SHEAR-DRIVEN MOTION AND MERGING OF SILICON VALLEY MINIMA

QUESTION

A silicon fin with its axis along [110] carries a uniaxial tension of 1 GPa along that axis. The conduction band near the X point on the [001] axis is described by the two-band model stated below.

(a) Find the two bands and the unstrained minima.
(b) Show that the minima of the lower band lie on the [001] axis.
(c) Find the position, energy and longitudinal mass of the minima as functions of the shear strain.
(d) Find the shear at which the paired minima merge, and describe the band beyond it.
(e) Express the normalised shear through the stress in the fin and evaluate the results.

PREMISES AND CONVENTIONS

Axes. The axes x, y, z are the cube axes of the crystal, and a is the cubic lattice constant. The component k of the wavevector along z is measured from X = (0, 0, 2π/a). The transverse components are kx and ky.

Strain. εxy is the tensor shear strain, so the engineering shear is γxy = 2εxy. Strain is homogeneous, and tension is positive.

Hamiltonian. In a basis of two states that are degenerate at X in the unstrained crystal,

H = [U + ħ²k²/(2ml) + ħ²(kx² + ky²)/(2mt)] 1 + ħvk σx + [D εxy − ħ²kx ky/M] σz.

Here 1 is the unit matrix, and σx and σz are Pauli matrices acting on the two band states. The phases of the basis states are chosen so that the term linear in k is real. The constants ml, mt, M and v are positive, with M > mt, and D is the real shear deformation potential. These constants do not depend on strain. Spin-orbit coupling is left out.

Energy zero. The normal strains εxx, εyy and εzz enter through the common shift U. All energies below are measured from U, so the energy drop derived here is the part caused by shear.

Fin. The fin has the elastic constants and bands of bulk silicon, without quantum confinement. It is linearly elastic, and its stress is uniaxial along [110].

SOLUTION

(a) Bands and unstrained minima

Step 1. Eigenvalues. Write H = A 1 + B σx + C σz, with

A = ħ²k²/(2ml) + ħ²(kx² + ky²)/(2mt),
B = ħvk,
C = D εxy − ħ²kx ky/M.

Since σx² = σz² = 1 and σxσz + σzσx = 0,

(H − A 1)² = (B² + C²) 1.

The eigenvalues of H − A 1 therefore have magnitude √(B² + C²). The trace of H − A 1 is zero, so both signs occur:

E± = A ± √(B² + C²).

Step 2. Unstrained minima on the axis. Set εxy = 0 and kx = ky = 0. Completing the square gives

E− = ħ²k²/(2ml) − ħv|k| = ħ²(|k| − k0)²/(2ml) − ml v²/2, with k0 = ml v/ħ.

The minima on the axis are at k = ±k0. The curvature there is ħ²/ml, which identifies ml as the unstrained longitudinal mass.

The separation of the two bands at k = ±k0 is

G = 2ħvk0 = 2ħ²k0²/ml = 2ml v².

The unstrained minimum thus has the energy −G/4, measured from the crossing at X.

Step 3. Meaning of the pair. The minimum at k = −k0 lies at (0, 0, 2π/a − k0), which is the [001] valley. The minimum at k = +k0 lies at (0, 0, 2π/a + k0). Subtracting the reciprocal-lattice vector (0, 0, 4π/a) moves it to (0, 0, −2π/a + k0), which is the valley on the opposite half-axis. The paired minima around X are therefore the two opposite valleys of the z axis.

(b) The minima lie on the axis

Step 4. Lower bound away from the axis. Define the non-negative quantities

b = ħv|k|, d = |D εxy|, t = ħ²|kx ky|/M.

The triangle inequality gives |C| ≤ d + t. Moreover,

[√(b² + d²) + t]² − [b² + (d + t)²] = 2t[√(b² + d²) − d] ≥ 0.

Hence √(B² + C²) ≤ √(b² + d²) + t. Let Eaxis(k) be the lower band at kx = ky = 0. Then

E− ≥ Eaxis(k) + ħ²(kx² + ky²)/(2mt) − t.

From (|kx| − |ky|)² ≥ 0 it follows that |kx ky| ≤ (kx² + ky²)/2, and so

E− ≥ Eaxis(k) + (ħ²/2)(1/mt − 1/M)(kx² + ky²).

Because M > mt, the last term is positive away from the axis. Every point off the axis therefore has a higher energy than the axis point with the same k. The global minima of the lower band lie on the axis at any shear.

Step 5. The z direction is a principal axis of the mass tensor. The transverse components enter E− through kx² + ky² and kx ky. Wherever the square root is nonzero, the first derivatives of E− with respect to kx and ky vanish on the axis for every k. Their derivatives with respect to k vanish as well, so the mixed second derivatives are zero. The longitudinal mass then follows from the curvature of Eaxis(k) alone.

(c) Position, energy and mass

Step 6. Scaled variables. Define

u = k/k0 and h = 2D εxy/G.

The symbol h is the normalised shear, a pure number. At X the two bands are split by 2|D εxy|, so |h| is this splitting divided by G.

The relations of Step 2 give

ħ²k²/(2ml) = (G/4)u², ħvk = (G/2)u, D εxy = (G/2)h.

The lower band on the axis becomes

Eaxis = (G/2) w(u), with w(u) = u²/2 − √(u² + h²).

Step 7. Completing the square. Let r = √(u² + h²). Then u² = r² − h², and

w = (r² − h²)/2 − r = (r − 1)²/2 − (1 + h²)/2.

As u runs over all real values, r runs over all values from |h| upward. The value r = 1 is therefore reached if and only if |h| ≤ 1.

Step 8. Position for |h| < 1. The square vanishes at r = 1, which is the global minimum of w. Then u² = 1 − h², and

kmin = ±k0 √(1 − h²).

Both minima move toward X, and the motion does not depend on the sign of the shear.

Step 9. Energy for |h| < 1. At r = 1 the scaled energy is w = −(1 + h²)/2, so

Emin = −(G/4)(1 + h²).

The unstrained value is −G/4. The minimum has dropped by

ΔE = G h²/4.

Step 10. Longitudinal mass for |h| < 1. Differentiating w twice gives

w′ = u − u/r,
w″ = 1 − 1/r + u²/r³ = 1 − h²/r³,

where the last form uses u² = r² − h². At the minimum r = 1, so w″ = 1 − h².

The mass m∥ is defined by 1/m∥ = (1/ħ²) d²Eaxis/dk². Since k = k0u and G/2 = ħ²k0²/ml,

1/m∥ = [G/(2ħ²k0²)] w″ = (1 − h²)/ml,

and therefore

m∥ = ml/(1 − h²).

(d) Merging

Step 11. Barrier at X. For 0 < |h| < 1, w(0) = −|h| and w″(0) = 1 − 1/|h| < 0. The point X is then a local maximum along the axis. Its height above the two minima is

Ebar = (G/2)[−|h| + (1 + h²)/2] = (G/4)(1 − |h|)².

As |h| rises to 1, the separation 2k0√(1 − h²) of the minima and the barrier between them both go to zero. The paired minima merge at X when |h| = 1.

Step 12. The band at |h| = 1. Expanding the square root for small u gives

w = u²/2 − √(1 + u²) = −1 + u⁴/8 + terms of order u⁶.

The quadratic term cancels. This is why m∥ diverges as |h| → 1, and the merged minimum is quartic along the axis.

Step 13. The band at |h| > 1. Now r ≥ |h| > 1, so (r − 1)² is smallest at r = |h|, which means u = 0. There is a single minimum at X, with w(0) = −|h| and w″(0) = 1 − 1/|h|. Relative to the unstrained minimum, the drop and the mass are

ΔE = (G/4)(2|h| − 1),
m∥ = ml |h|/(|h| − 1).

At |h| = 1 this drop equals G/4, which agrees with the limit of Step 9.

The scaled energy Eaxis/G of the lower band is plotted against u = k/k0 at kx = ky = 0, for four fixed values of the normalised shear h. From h = 1/4 to h = 1/2 the two minima move toward X and deepen, while the barrier between them shrinks. At h = 1 they have merged into one flat-bottomed minimum at X, and at h = 3/2 the single minimum lies lower still.

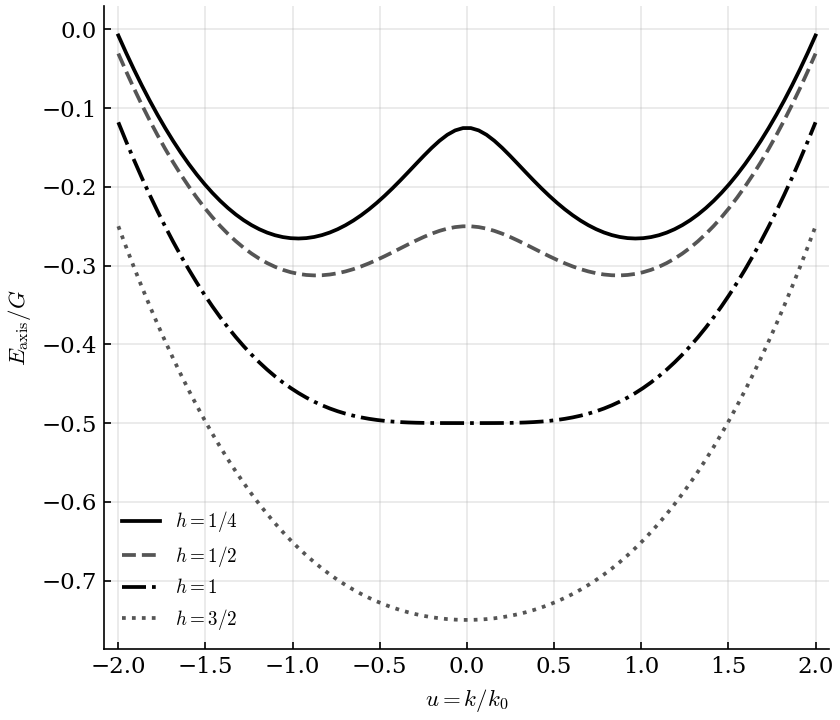

Result for |h| < 1:

kmin = ±k0√(1 − h²), ΔE = G h²/4, m∥ = ml/(1 − h²).

(e) The fin under stress

Step 14. Shear strain. Let S be the tension and n = (1, 1, 0)/√2 the unit vector along the fin. The uniaxial stress tensor is σij = S ni nj, so

σxx = σyy = σxy = S/2, σzz = σyz = σzx = 0.

For a cubic crystal, Hooke's law gives σxy = C44 γxy = 2C44 εxy. Hence

εxy = S/(4C44), h = D S/(2G C44).

The condition |h| = 1 defines the merging stress

|S*| = 2G C44/|D|.

Step 15. The other valley pairs. By cyclic permutation of the axes, the pair along x responds to εyz and the pair along y to εzx. Both strains vanish because σyz = σzx = 0. The shear motion under this stress therefore concerns the pair along z.

Step 16. Numerical illustration. The compiled value C44 = 79.51 GPa (Oses 2018) is used. The model parameters are assumed: D = 14 eV, G = 0.5 eV and ml = 0.9 me, where me is the free-electron mass. Step 2 then fixes k0 = √(ml G/2)/ħ = 1.718 nm⁻¹.

At S = 1 GPa:

Shear strain: εxy = 0.314 %.
Shear energy: D εxy = 44.0 meV.
Normalised shear: h = 0.176, which is below 1, so Steps 8 to 11 apply.
Distance of each minimum from X: 1.692 nm⁻¹, a reduction of 1.56 %.
Energy drop from shear: ΔE = 3.88 meV.
Longitudinal mass: m∥ = 0.929 me, an increase of 3.20 %.
Barrier at X: 84.9 meV, compared with G/4 = 125 meV without shear.

As a check, the matrix H is diagonalised at the shifted minimum. Its lower eigenvalue is −128.88 meV, and the unstrained minimum lies at −125.00 meV. Their difference reproduces the energy drop.

The merging stress of this linear model is |S*| = 5.68 GPa. The applied stress is smaller than this, so the fin model retains two separate minima on either side of X. These results belong to the model with the assumed D, G and ml.